\section*{Percolation on a chain: vacancy fraction and site spacing of an atomic wire from its run lengths}

\subsection*{Model and data}

An atomic wire on Si(111) is modelled as an infinite chain of sites with spacing $a$. Each site is occupied with probability $p$ and vacant with probability $q=1-p$, independently of all others, and $0<p<1$ unless stated otherwise. A \emph{cluster}, or \emph{segment}, is a maximal run of occupied sites; a \emph{gap} is a maximal run of vacant sites. A run of $s$ sites is assigned the length $sa$.

The cluster number $n_s$ is the expected number of clusters of size $s$ per lattice site, occupied or not. The mean cluster size $S$ is the expected size of the cluster that contains a given occupied site. The connectivity $g(r)$, for $r=0,1,2,\dots$, is the probability that site $r$ belongs to the cluster of site $0$, given that site $0$ is occupied. The threshold $p_c$ is the infimum of the values of $p$ at which a given site belongs to an infinite cluster with positive probability.

A survey of the wire records $M=2000$ consecutive segments, of lengths $L_i$, and the $M$ gaps that follow them, of lengths $B_i$. No run is missed. The survey is reported as three averages, whose values are made for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{lll}
\hline
Average & Definition & Value \\
\hline
segment length & $\bar\ell=\sum_i L_i/M$ & 6.47 nm \\
gap length & $\bar b=\sum_i B_i/M$ & 0.410 nm \\
site-weighted segment length & $\bar w=\sum_i L_i^2/\sum_i L_i$ & 12.3 nm \\
\hline
\end{tabular}
\end{center}

All lengths carry one common calibration factor $1+\epsilon$, where $\epsilon$ is independent of the sample and has mean zero and standard deviation $\kappa=1\,\%$. The problem is to infer $p$ and $a$ with their standard errors, to deduce the cluster properties, and to check the model against the third datum. The inferred values are those of this model wire.

\subsection*{Statement of results}

\paragraph{1. Cluster statistics.} For the chain,
\begin{equation}\label{eq:forward}
n_s=p^s(1-p)^2,\qquad S=\frac{1+p}{1-p},\qquad g(r)=p^r=e^{-r/\xi},\qquad \xi=-\frac{1}{\ln p},
\end{equation}
where the correlation length $\xi$ is counted in site spacings. The threshold is $p_c=1$.

\paragraph{2. Exponents.} Define the cutoff size $s_\xi$ by $1/s_\xi=-\lim_{s\to\infty}s^{-1}\ln n_s$. Define the exponents, for $p\to p_c$ from below, by
\begin{equation}\label{eq:defexp}
S\propto(p_c-p)^{-\gamma},\qquad \xi\propto(p_c-p)^{-\nu},\qquad s_\xi\propto(p_c-p)^{-1/\sigma},\qquad s^\tau n_s\to f(s/s_\xi),
\end{equation}
the last limit being taken at fixed $s/s_\xi$, with $f$ finite and nonzero. Then
\begin{equation}\label{eq:exp}
\gamma=\nu=\sigma=1,\qquad \tau=2,\qquad f(t)=t^2e^{-t}.
\end{equation}

\paragraph{3. Inversion.} For $M\to\infty$ and $\epsilon=0$ the three averages tend to
\begin{equation}\label{eq:lengths}
\ell=\frac{a}{q},\qquad b=\frac{a}{p},\qquad w=\frac{a(1+p)}{q}.
\end{equation}
The segment and gap lengths therefore give the estimates
\begin{equation}\label{eq:hat}
\hat p=\frac{\bar\ell}{\bar\ell+\bar b},\qquad \hat a=\frac{\bar\ell\,\bar b}{\bar\ell+\bar b},
\end{equation}
and the two segment averages, without the gaps, give a second pair,
\begin{equation}\label{eq:tilde}
\tilde p=\frac{\bar w}{\bar\ell}-1,\qquad \tilde a=2\bar\ell-\bar w.
\end{equation}

\paragraph{4. Errors.} Let $u(X)$ denote the standard error of $X$ due to sampling and calibration. With the estimates linearised in the deviations of the data,
\begin{equation}\label{eq:uhat}
u(\hat p)=\frac{pq}{\sqrt M},\qquad \frac{u^2(\hat a)}{a^2}=\frac{pq}{M}+\kappa^2,\qquad \operatorname{cov}(\hat p,\hat a)=0,
\end{equation}
\begin{equation}\label{eq:utilde}
u(\tilde p)=(1+p)\sqrt{\frac pM},\qquad \frac{u^2(\tilde a)}{a^2}=\frac{4p^2}{q^2M}+\kappa^2.
\end{equation}
To the same order the difference $D=\tilde p-\hat p$ has mean zero, is uncorrelated with $\hat p$, and has the variance
\begin{equation}\label{eq:uD}
u^2(D)=\frac{p\left[(1+p)^2-pq^2\right]}{M}.
\end{equation}

\paragraph{5. Inferred values.} Equation \eqref{eq:hat} applied to the data gives the following values. Here and below, error formulas are evaluated at $p=\hat p$ and $a=\hat a$.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Standard error \\
\hline
occupation probability $p$ & 0.9404 & 0.0013 \\
vacancy fraction $q$ & 5.96\,\% & 0.13\,\% \\
site spacing $a$ & 0.3856 nm & 0.0044 nm \\
mean cluster size $S$ & 32.6 & 0.7 \\
correlation length $\xi$ & 16.28 & 0.35 \\
physical correlation length $\Lambda=a\xi$ & 6.28 nm & 0.15 nm \\
connectivity $g(r)$ at $r=50$ & 0.0463 & 0.0031 \\
\hline
\end{tabular}
\end{center}

\subsection*{Proof of the cluster statistics}

A given site is the left end of a cluster of size $s$ when it and the next $s-1$ sites are occupied and the two sites that bound this run are vacant. By independence this has probability $p^sq^2$. Each cluster has one left end, so this probability is $n_s$. The geometric series gives $\sum_{s\ge1}n_s=pq$ clusters per site. A cluster drawn at random from the list of clusters thus has the size distribution
\begin{equation}\label{eq:P}
P(s)=\frac{n_s}{pq}=q\,p^{s-1},\qquad s=1,2,\dots
\end{equation}
Its moments follow from $\sum_{s\ge1}s^jp^s=(p\,d/dp)^j\,[p/(1-p)]$:
\begin{equation}\label{eq:moments}
\langle s\rangle=\frac1q,\quad
\langle s^2\rangle=\frac{1+p}{q^2},\quad
\langle s^3\rangle=\frac{1+4p+p^2}{q^3},\quad
\langle s^4\rangle=\frac{1+11p+11p^2+p^3}{q^4}.
\end{equation}

A given site can take any of $s$ positions in a cluster of size $s$, so it lies in such a cluster with probability $sn_s$. These probabilities add up to $pq\langle s\rangle=p$, the probability that the site is occupied. Conditioning on occupation divides by $p$, and therefore
\begin{equation}\label{eq:S}
S=\frac1p\sum_{s\ge1}s^2n_s=\frac{\langle s^2\rangle}{\langle s\rangle}=\frac{1+p}{1-p}.
\end{equation}

If site $0$ is occupied, site $r$ is connected to it when the $r$ sites $1,\dots,r$ are all occupied. Hence $g(r)=p^r=e^{r\ln p}$, which gives $\xi$ in \eqref{eq:forward}. Counting the expected number of connected sites on both sides of the origin reproduces \eqref{eq:S}:
\begin{equation}
S=1+2\sum_{r\ge1}g(r)=1+\frac{2p}{1-p}.
\end{equation}
An infinite cluster through the origin must reach site $r$ or site $-r$ for every $r$. Its probability is at most $2p^r$ for every $r$, and so is zero for $p<1$. At $p=1$ the whole chain is one cluster. Thus $p_c=1$.

\subsection*{Proof of the exponents}

Since $p_c-p=q$ and $qS=1+p\to2$, the exponent $\gamma$ is $1$. Bounding the integrand in $-\ln p=\int_p^1dt/t$ by its values at the end points gives $q<-\ln p<q/p$, that is,
\begin{equation}\label{eq:bound}
p<q\xi<1.
\end{equation}
Hence $q\xi\to1$ and $\nu=1$. Next, $n_s=q^2e^{-s/\xi}$ shows that $s_\xi=\xi$, so $\sigma=1$. With $t=s/\xi$,
\begin{equation}
s^2n_s=(q\xi)^2\,t^2e^{-t}\;\longrightarrow\;t^2e^{-t}.
\end{equation}
Any other power $s^\tau$ multiplies this by $(t\xi)^{\tau-2}$, which tends to zero or to infinity. Therefore $\tau=2$, which completes \eqref{eq:exp}.

\subsection*{Proof of the inversion}

Start at the first site of a segment. The segment has size $s$ when $s-1$ further occupied sites and then a vacancy follow, which has probability $p^{s-1}q$. That vacancy opens a gap, which has size $k$ with probability $q^{k-1}p$. The occupied site that closes the gap opens the next segment. Each of these factors refers to new sites, so the probability of a whole sequence of runs is their product. The segment sizes $s_i$ and gap sizes $k_i$ are therefore mutually independent. The $s_i$ follow \eqref{eq:P}, and the $k_i$ follow the same law with $p$ and $q$ exchanged, so that $\langle k\rangle=1/p$.

By the law of large numbers the three averages tend to $a\langle s\rangle$, $a\langle k\rangle$ and $a\langle s^2\rangle/\langle s\rangle$, which are the expressions \eqref{eq:lengths}. From them $\ell/b=p/q$ and $1/\ell+1/b=1/a$, which give \eqref{eq:hat}. Likewise $w/\ell=1+p$ and $2\ell-w=a$, which give \eqref{eq:tilde}.

\subsection*{Propagation of the errors}

Let $m_1$, $m_2$ and $\bar k$ be the sample means of $s_i$, $s_i^2$ and $k_i$, and introduce the deviations
\begin{equation}
x=q\,m_1-1,\qquad y=p\,\bar k-1,\qquad z=q^2m_2-(1+p).
\end{equation}
Each has mean zero, and $y$ is independent of $x$ and $z$. The covariance of two means over the same $M$ independent draws is the covariance for one draw divided by $M$. Equation \eqref{eq:moments} then gives
\begin{equation}\label{eq:cov}
\langle x^2\rangle=\frac pM,\qquad
\langle y^2\rangle=\frac qM,\qquad
\langle xz\rangle=\frac{p(3+p)}{M},\qquad
\langle z^2\rangle=\frac{p(1+p)(9+p)}{M}.
\end{equation}
The data are $\bar\ell=(1+\epsilon)am_1$, $\bar b=(1+\epsilon)a\bar k$ and $\bar w=(1+\epsilon)am_2/m_1$. To first order their relative deviations from \eqref{eq:lengths} are
\begin{equation}\label{eq:dev}
\frac{\delta\ell}{\ell}=x+\epsilon,\qquad
\frac{\delta b}{b}=y+\epsilon,\qquad
\frac{\delta w}{w}=\frac{z}{1+p}-x+\epsilon.
\end{equation}

\paragraph{Segments and gaps.} Differentiating \eqref{eq:hat} gives
\begin{equation}\label{eq:linhat}
\delta\hat p=pq\left(\frac{\delta\ell}{\ell}-\frac{\delta b}{b}\right)=pq\,(x-y),\qquad
\frac{\delta\hat a}{a}=q\,\frac{\delta\ell}{\ell}+p\,\frac{\delta b}{b}=qx+py+\epsilon.
\end{equation}
The calibration cancels from $\hat p$ and passes in full into $\hat a$. By \eqref{eq:cov} the variance of $\hat p$ is $p^2q^2(p+q)/M=p^2q^2/M$. The relative variance of $\hat a$ is $(q^2p+p^2q)/M+\kappa^2=pq/M+\kappa^2$. The covariance is proportional to $q\langle x^2\rangle-p\langle y^2\rangle=0$. This proves \eqref{eq:uhat}. For the data, sampling contributes a relative error of 0.53\,\% to $\hat a$, which is smaller than the calibration error.

\paragraph{Segments without gaps.} Differentiating \eqref{eq:tilde} and inserting \eqref{eq:dev} gives
\begin{equation}
\delta\tilde p=z-2(1+p)x,\qquad
\frac{\delta\tilde a}{a}=\frac{(3+p)x-z}{q}+\epsilon.
\end{equation}
The required mean squares are
\begin{equation}
M\langle(\delta\tilde p)^2\rangle=p(1+p)\left[(9+p)-4(3+p)+4(1+p)\right]=p(1+p)^2,
\end{equation}
\begin{equation}
M\langle[(3+p)x-z]^2\rangle=p\left[(1+p)(9+p)-(3+p)^2\right]=4p^2,
\end{equation}
and these prove \eqref{eq:utilde}.

\paragraph{The difference.} The two estimates of $p$ share the deviation $x$, and
\begin{equation}
\operatorname{cov}(\tilde p,\hat p)=\frac{pq}{M}\left[p(3+p)-2p(1+p)\right]=\frac{p^2q^2}{M}=u^2(\hat p).
\end{equation}
Hence $\operatorname{cov}(D,\hat p)=0$ and $u^2(D)=u^2(\tilde p)-u^2(\hat p)$, which is \eqref{eq:uD}. A weighted mean $\hat p+\lambda D$ of the two estimates has the variance $u^2(\hat p)+\lambda^2u^2(D)$, which is least at $\lambda=0$. To this order, averaging with $\tilde p$ cannot improve $\hat p$, and $\bar w$ is left to serve as a check.

\paragraph{Derived quantities.} From \eqref{eq:forward}, $dS/dp=2/q^2$, $d\xi/dp=\xi^2/p$ and $d\ln g/dp=r/p$. Because $\hat p$ and $\hat a$ are uncorrelated, the relative variances of $\xi$ and $a$ add in $\Lambda=a\xi$. The remaining errors in the table of inferred values are therefore
\begin{equation}
u(S)=\frac{2p}{q\sqrt M},\qquad
\frac{u(\xi)}{\xi}=\frac{q\xi}{\sqrt M},\qquad
\frac{u^2(\Lambda)}{\Lambda^2}=\frac{pq+q^2\xi^2}{M}+\kappa^2,\qquad
\frac{u(g)}{g}=\frac{rq}{\sqrt M}.
\end{equation}
By \eqref{eq:bound}, the relative error of $\xi$ stays below $1/\sqrt M$ even as $\xi$ diverges.

\paragraph{Rounding.} Rounding changes $\bar\ell$ by at most 0.005 nm and $\bar b$ by at most 0.0005 nm. Adding the absolute values of the two contributions in \eqref{eq:linhat} bounds the first-order shift of $\hat p$ by 0.00011 and that of $\hat a$ by 0.00046 nm. Each bound is less than a fifth of the corresponding standard error.

\subsection*{Consistency check and conditioning near the threshold}

From the segment averages, \eqref{eq:tilde} and \eqref{eq:utilde} give
\begin{equation}
\tilde p=0.901\pm0.042,\qquad
\tilde a=(0.64\pm0.27)\ \mathrm{nm}.
\end{equation}
The difference from $\hat p$ is $D=-0.039$, with $u(D)=0.042$. It lies within one standard error of zero, so the data pass this check of independent site occupation.

The second inversion is poorly conditioned. Its error in $p$ exceeds half the vacancy fraction, and its error in $a$ exceeds half the spacing. By \eqref{eq:uhat} and \eqref{eq:utilde},
\begin{equation}
\frac{u(\tilde p)}{u(\hat p)}=\frac{1+p}{q\sqrt p}=\frac{S}{\sqrt p},
\end{equation}
which is 33.6 for the data and diverges with the exponent $\gamma=1$ at the threshold. The reason follows from \eqref{eq:lengths} and \eqref{eq:bound}. As $p\to1$ at fixed $\Lambda$,
\begin{equation}
\ell=\frac{\Lambda}{q\xi}\to\Lambda,\qquad
w=\frac{(1+p)\Lambda}{q\xi}\to2\Lambda,\qquad
\frac ba=\frac1p\to1.
\end{equation}
In this limit both segment averages measure the single length $\Lambda$ and cease to separate $a$ from $q$. The mean gap length tends to the site spacing, and so supplies the second length that the separation requires.

The relative errors of $q$ and $a$ from the segment averages alone nearly coincide and grow as $2/(q\sqrt M)$ towards the threshold, whereas those from segments and gaps level off at $1/\sqrt M$ and $\kappa$, respectively. The figure shows these errors, from \eqref{eq:uhat} and \eqref{eq:utilde}, against the vacancy fraction at fixed $M=2000$ and $\kappa=1\,\%$. The vertical line marks the inferred value $q=5.96\,\%$.

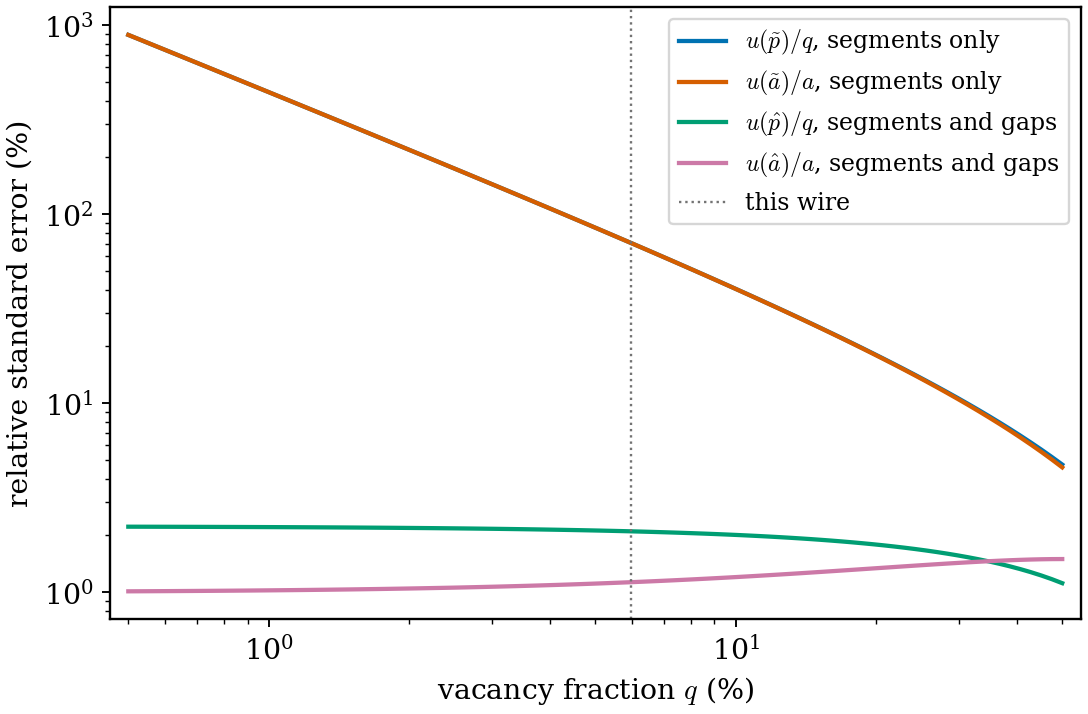

